# Choosing the step in a two-point slope measurement

To estimate the rms slope of a gate edge, take the height difference of two edge points a step $a$ apart, find its rms value over many pairs, and divide by $a$. If each point carries an independent detection error of rms size $n$, the difference acquires an error $\sqrt2\,n$, whatever the step. The solid curves give the noise-free difference for two model edges with equal rms roughness (1.5 nm) and correlation length (25 nm), but with exponential or Gaussian autocorrelation.

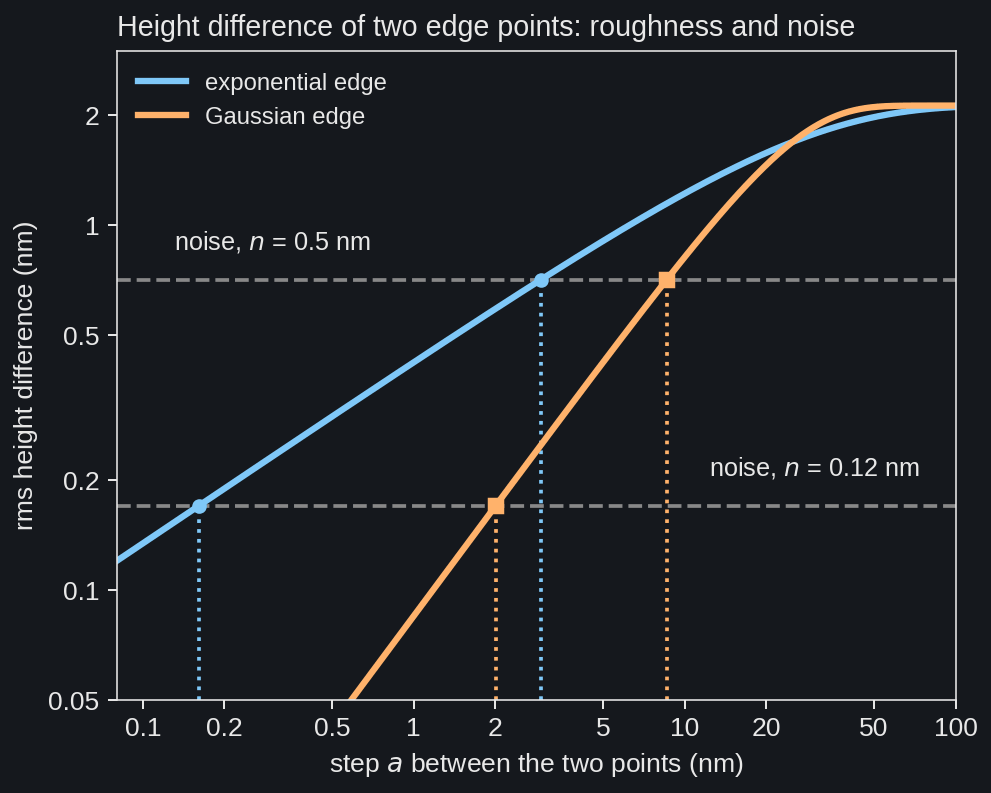

Each marker is the step at which roughness and noise contribute equally; to its left, noise dominates. Averaging about 17 scans of the same edge, with independent errors, takes $n$ from 0.5 to 0.12 nm. Follow the dotted lines down to see what this buys: the orange limit shrinks by about the noise ratio, the blue one by roughly its square.

The slopes of the curves explain why. At small $a$ the Gaussian edge's difference grows as $a$, the exponential edge's as $\sqrt a$. With $N$ scans, the limiting step therefore falls as $N^{-1/2}$ for the first and $N^{-1}$ for the second. The lower blue marker, however, lies below atomic spacings, where the exponential model no longer describes a real edge.